LIMITS AND SCALING OF THE COUPLING AT AN AVOIDED CROSSING

Student: My crossing has a very small diabatic coupling β. If β → 0 decouples the states, why doesn't the derivative coupling d simply vanish?

Lecturer: At fixed x ≠ 0 it does. At x = 0 it diverges. Take two real orthonormal diabatic states |1⟩ and |2⟩ that don't change with x, with H11 − H22 = Fx, H12 = β, and constants F, β > 0. The mean energy shifts both levels equally and drops out. The adiabatic gap is

G = √(F²x² + 4β²), with minimum 2β at x = 0.

Choose 0 < 2θ < π with cos 2θ = Fx/G and sin 2θ = 2β/G. The upper and lower states are

|+⟩ = cos θ |1⟩ + sin θ |2⟩
|−⟩ = −sin θ |1⟩ + cos θ |2⟩.

Then d = ⟨−|∂+/∂x⟩ = dθ/dx. Differentiating cot 2θ = Fx/(2β) gives −2(dθ/dx)/sin² 2θ = F/(2β), so

d = −Fβ/(F²x² + 4β²).

Flipping the sign of one state flips the sign of d, so we follow |d|.

Student: That leaves three parameters. Do I need three separate studies?

Lecturer: Dimensional analysis leaves one. F is an energy per length, β an energy, x a length. The one length built from F and β is, up to a factor, ℓ = 2β/F. With r = |x|/ℓ = F|x|/(2β),

|x||d| = r / [2(1 + r²)].

Expand in r² for small r and in 1/r² for large r:

r ≪ 1 (small |x|, small F or large β):
|d| = F/(4β) · [1 − F²x²/(4β²) + …]

r ≫ 1 (large |x|, large F or small β):
|d| = β/(Fx²) · [1 − 4β²/(F²x²) + …]

The leading forms meet at r = 1. That puts the crossovers at |x| = 2β/F, at β = F|x|/2 and at F = 2β/|x|, each with the other two parameters fixed.

The full |x||d| is compared here with its two leading forms, r/2 and 1/(2r), as functions of r alone, so no separate values of F, β or x need to be fixed. The full curve follows one form on each side and bends from the first to the second around r = 1. There the two forms meet, and the full result is half their common value.

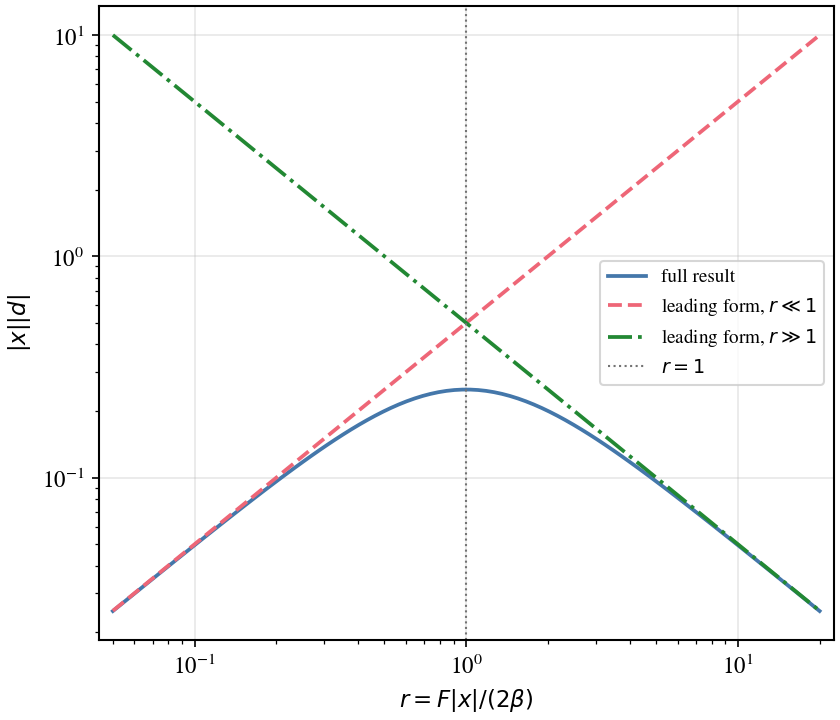

Student: Does the same thing happen at all three?

Lecturer: The value is the same, |d| = 1/(4|x|), but its role differs. The derivative of r/(1 + r²) is (1 − r²)/(1 + r²)², so if you vary β or F at fixed x ≠ 0, r = 1 is the maximum. If you vary x, the maximum is F/(4β) at x = 0, and r = 1 marks half height. The full width at half maximum is therefore 2ℓ = 4β/F.

Student: So what survives when β → 0?

Lecturer: The area. Between −X and X it is arctan(FX/(2β)), which tends to π/2 as X → ∞. The part outside is arctan(2β/(FX)) ≈ 2β/(FX), which vanishes with β for any fixed X > 0. Hence |d| → (π/2) δ(x). Since |d| depends on β and F through β/F alone, F → ∞ at fixed β gives the same limit, while the minimum gap stays 2β.

Student: Can you put numbers on a crossing at large separation?

Lecturer: Take a model metal–bromine pair in an etching plasma. The covalent energy is zero, the ionic energy is Δ − k/R with k = e²/(4πε₀), and β is constant. I assume Δ = 1.0 eV and β = 1.0 meV. The curves cross at Rc = k/Δ, and with x = R − Rc the slope there is F = k/Rc² = Δ²/k. The model gives:

Rc = 14.4 Å
F = 0.0694 eV/Å
minimum gap 2β = 2 meV
peak F/(4β) = 17.4 Å⁻¹
full width 4β/F = 0.0576 Å

At fixed β, doubling Δ quadruples F, so the peak grows fourfold and the width shrinks fourfold.

Student: But a Coulomb curve isn't straight!

Lecturer: Put it in. The energy difference is Fx/(1 + x/Rc), and the same differentiation gives

|d| = Fβ / [F²x² + 4β²(1 + x/Rc)²].

The value at x = 0 is unchanged. At x = ±ℓ, where ℓ/Rc = 2β/Δ, the coupling changes by the relative amount ∓2β/Δ to leading order, here 0.200 percent in size.

Student: My scan has a step of 0.5 Å, with the crossing midway between two points. What would it show?

Lecturer: In the linear model, both points give |d| = 0.227 Å⁻¹, which is 1.31 percent of the peak. At those points the crossover coupling is β = 8.68 meV, and no value of β could raise |d| there above 1 Å⁻¹. Yet between them θ turns by arctan(|x|/ℓ) = 83.4 degrees out of a right angle in total. Compare the states at the two points: |⟨−(left)|+(right)⟩| is the sine of that angle, 0.993. The overlap records the rotation that the two local couplings miss.